# A false stability proof: $\mu>1$ and a hidden mode

The attempt below is **wrong**: it declares stable an amplifier that contains a growing oscillation. Look for the faulty line as you read, and answer each question before going on.

## The model

A GaN power cell works at 3 GHz between a source of resistance $Z_0=$ 50 Ω and an antenna of standing-wave ratio 3, so the load reflection has $|\Gamma_L|=$ 0.50. We linearise about the bias point and take time dependence $e^{st}$, with $s=\sigma+j\omega$. Scattering parameters and reflection coefficients refer to $Z_0$. A termination is passive if $|\Gamma|\le1$. The circuit is stable if all its natural frequencies have $\sigma<0$.

The cell consists of two identical transistors with grounded sources. Each has the admittance matrix (gate first, drain second)

$$Y=\begin{pmatrix}y&-sC_f\\ g_m-sC_f&y\end{pmatrix},\qquad y=G+sC,\qquad \Delta=\det Y=y^2+sC_f(g_m-sC_f).$$

Here $g_m$ is the transconductance, $G$ the shunt conductance at each node, and $C$ the total capacitance at each node, including the feedback capacitance $C_f$. Each gate joins a common input node through an inductance $L$, and each drain joins port 2 through an equal inductance. A damping resistor $R$ connects port 1 to the common input node.

All element values are assumed, so the results belong to this model: $g_m=$ 200 mS, $G=$ 10 mS, $C=$ 1 pF, $C_f=$ 0.1 pF, $L=$ 2 nH and $R=$ 10 Ω.

## The wrong attempt

**Line 1.** The ports drive both transistors equally, so the two branches act in parallel:

$$Z=\tfrac12Y^{-1}+\operatorname{diag}\left(R+\tfrac12sL,\ \tfrac12sL\right),\qquad S=(Z-Z_0\mathbf 1)(Z+Z_0\mathbf 1)^{-1}.$$

With $D=S_{11}S_{22}-S_{12}S_{21}$, the Edwards–Sinsky factor is

$$\mu=\frac{1-|S_{11}|^2}{|S_{22}-DS_{11}^*|+|S_{12}S_{21}|}.$$

At 3 GHz the gain $|S_{21}|^2$ is 9.8 dB and $\mu=$ 1.127.

**Line 2.** To cover other frequencies, use Rollett's criterion: $\mu>1$ is equivalent to $\operatorname{Re}Z_{11}>0$, $\operatorname{Re}Z_{22}>0$ and $K>1$, with $K$ as below. Put $N=GC^2+GC_f^2+CC_fg_m$. On $s=j\omega$, Line 1 gives

$$\operatorname{Re}Z_{22}=\frac{G^3+N\omega^2}{2|\Delta|^2}>0,\qquad \operatorname{Re}Z_{11}=R+\operatorname{Re}Z_{22}>0,$$

$$K=\frac{2\operatorname{Re}Z_{11}\operatorname{Re}Z_{22}-\operatorname{Re}(Z_{12}Z_{21})}{|Z_{12}Z_{21}|}=\frac{2G^2(1+2RG)+(4RN+C_f^2)\,\omega^2}{\omega C_f\sqrt{g_m^2+\omega^2C_f^2}}.$$

The last denominator is at most $\omega C_fg_m+\omega^2C_f^2$. Hence $K>1$ if $4RN\omega^2-C_fg_m\omega+2G^2(1+2RG)$ stays positive, which it does when

$$\frac{32RNG^2(1+2RG)}{C_f^2g_m^2}>1.$$

This ratio is 2.89, so $\mu>1$ at every finite frequency.

**Line 3 (wrong).** Since $\mu>1$ at every frequency, no mode of the circuit can grow with passive terminations.

**Wrong answer:** the cell is stable on the antenna, with a margin in reflection coefficient of $\mu-|\Gamma_L|=$ 0.627.

## The symptom

> **Predict.** How many natural frequencies has the circuit with resistive terminations? How many appear in $S$?

Four node voltages and four inductor currents are independent, so there are eight.

Now take one transistor whose gate and drain see impedances $z_g$ and $z_d$ to ground. Its node voltages obey $v=-\operatorname{diag}(z_g,z_d)\,Yv$, so its natural frequencies are the zeros of

$$P(z_g,z_d)=\det\left[\mathbf 1+\operatorname{diag}(z_g,z_d)\,Y\right]=1+(z_g+z_d)\,y+z_gz_d\,\Delta.$$

Line 1 gives $\det(Z+Z_0\mathbf 1)=P/(4\Delta)$ with $z_g=sL+2R+2Z_0$ and $z_d=sL+2Z_0$. This $P$ is the common denominator of the $S_{ik}$, and its degree in $s$ is four. **Four natural frequencies are missing.**

To find them, start the transistors with equal and opposite voltages. Their currents cancel at both common nodes, so no wave reaches a port and no current flows in $R$. Yet $R$ made Line 2 work: without it, $K=$ 0.54 at 3 GHz. The attempt has certified a motion that its damping resistor cannot affect.

## The faulty line

Lines 1 and 2 are true statements about port waves. Line 3 extends them to the interior of the network. A mode with zero port waves satisfies the port equations trivially, whether it grows or decays, so $\mu$ sets no condition on it.

## The mended derivation

### What $\mu$ proves

Fix a frequency at which $S$ is finite and the denominator of $\mu$ is nonzero. With source reflection $\Gamma_S$, nonzero incident waves sustain themselves when

$$\det\left[\mathbf 1-S\operatorname{diag}(\Gamma_S,\Gamma_L)\right]=1-S_{11}\Gamma_S-S_{22}\Gamma_L+D\,\Gamma_S\Gamma_L=0.$$

Call a load *unstable* if some passive source satisfies this equation. For $|S_{11}|<1$ the equation reads $\Gamma_L\Gamma_{\rm out}=1$, where

$$\Gamma_{\rm out}=\frac{S_{22}-D\Gamma_S}{1-S_{11}\Gamma_S}=\frac{S_{22}-DS_{11}^*+S_{12}S_{21}\,u}{1-|S_{11}|^2},\qquad u=\frac{\Gamma_S-S_{11}^*}{1-S_{11}\Gamma_S}.$$

> **Predict.** The map $\Gamma_S\mapsto u$ takes the closed unit disc onto itself. What is the largest $|\Gamma_{\rm out}|$?

Choose $|u|=1$ with the phase that aligns $S_{12}S_{21}u$ with $S_{22}-DS_{11}^*$. The maximum is $1/\mu$. Therefore **$\mu$ is the least distance from the Smith chart centre to the unstable load region.**

If instead $|S_{11}|\ge1$, then $\mu\le0$, and the passive pair $\Gamma_S=1/S_{11}$, $\Gamma_L=0$ solves the equation. Thus $\mu>1$ alone is necessary and sufficient for unconditional stability *of the ports* at that frequency.

### What must be added

Suppose the complete circuit is stable with both ports terminated in $Z_0$. Then, on $s=j\omega$, zero incident waves imply that the whole circuit is at rest. If $\mu>1$, passive terminations force the incident waves to vanish. No natural frequency can then cross the imaginary axis as the terminations vary continuously.

The mended test has two parts: $\mu>1$ at all frequencies, **and** stability of the complete matched circuit.

By symmetry, every motion of our cell is a sum of an even part (equal voltages) and an odd part (opposite voltages). Even motion doubles the current in each shared impedance; odd motion leaves the common nodes at zero voltage. With source and load impedances $Z_S$ and $Z_L$, the characteristic equation factorises:

$$\underbrace{P(sL+2R+2Z_S,\ sL+2Z_L)}_{\text{even}}\ \underbrace{P(sL,\ sL)}_{\text{odd}}=0.$$

> **Predict.** Can any antenna impedance move the odd roots?

None can, because the odd factor does not contain $Z_L$. Define $x=s\sqrt{LC}$, $q=G\sqrt{L/C}$, $k=C_f/C<1$ and $\eta=kg_m\sqrt{L/C}$. Then

$$P(sL,sL)=(1-k^2)x^4+(2q+\eta)x^3+(2+q^2)x^2+2qx+1.$$

By the Routh–Hurwitz criterion, a quartic $\sum c_nx^n$ with positive coefficients is stable if and only if $c_3c_2c_1>c_3^2c_0+c_4c_1^2$. Here this becomes $\eta^2<2q^3\eta+4q^4+4k^2q^2$, or

$$g_m<g_c=\frac Gk\left(q^2+\sqrt{q^4+4q^2+4k^2}\right).$$

## The size of the error

The model has $g_c=$ 114 mS, so $g_m$ is 1.76 times the threshold. The odd quartic has a growing pair of roots at 2.65 GHz, whose amplitude rises by a factor $e$ every 1.12 ns while the linear model applies. At that very frequency $\mu=$ 1.138, still above one.

The attempt promised stability for every passive load. In fact the cell is stable for **no** load, including a matched antenna.

> **Predict.** Can you remove the growth without changing $S$?

Replace the shared resistor by $2R$ in each gate branch. The even factor, $S$ and $\mu$ are unchanged, but the odd factor becomes $P(sL+2R,sL)$. The table gives the odd roots of largest $\sigma$ for both circuits.

| Quantity | Shared $R$ | $2R$ in each gate branch |
|---|---|---|
| $\mu$ at 3 GHz | 1.127 | 1.127 |
| Odd-mode frequency (GHz) | 2.65 | 2.62 |
| $\sigma$ (ns⁻¹) | 0.894 | −1.42 |
| Amplitude factor after 10 ns | 7600 | 7.1 × 10⁻⁷ |

The even factor with matched ports also passes the Routh–Hurwitz test, so the rebuilt cell meets both parts of the mended test. For this cell, $\mu-|\Gamma_L|=$ 0.627 is a valid margin: the distance at 3 GHz from the antenna's reflection circle to the nearest unstable load.

The plot below shows the largest $\sigma$ of the odd roots against $g_m$ for both circuits, with $R=$ 10 Ω and all other elements held at their model values. The two circuits have the same $S$, and over this whole range the ratio in Line 2 exceeds one, so $\mu>1$ at every finite frequency. Yet with the shared resistor the odd mode grows once $g_m$ passes $g_c=$ 114 mS, while with $2R$ in each gate branch it decays throughout the range.

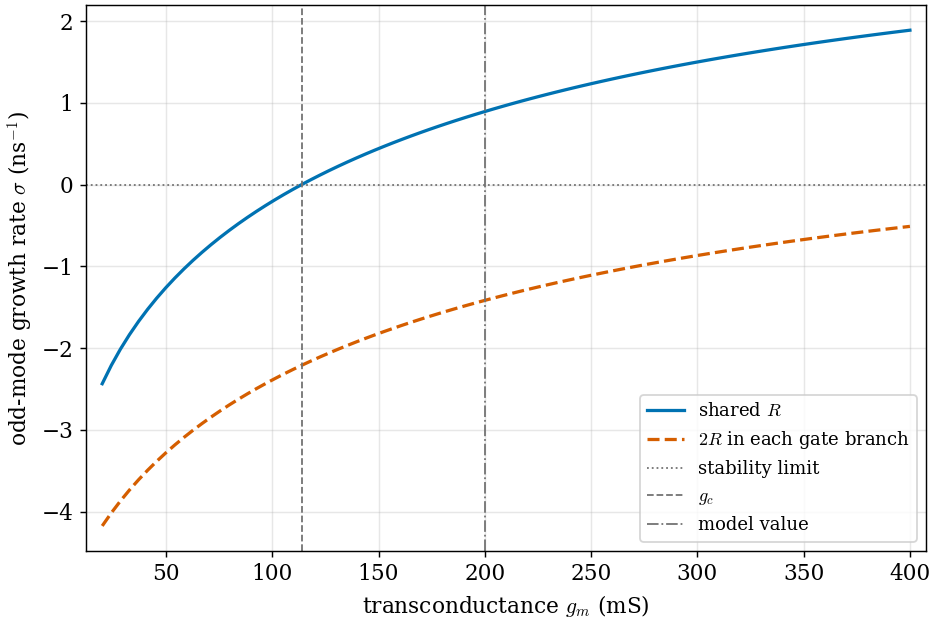

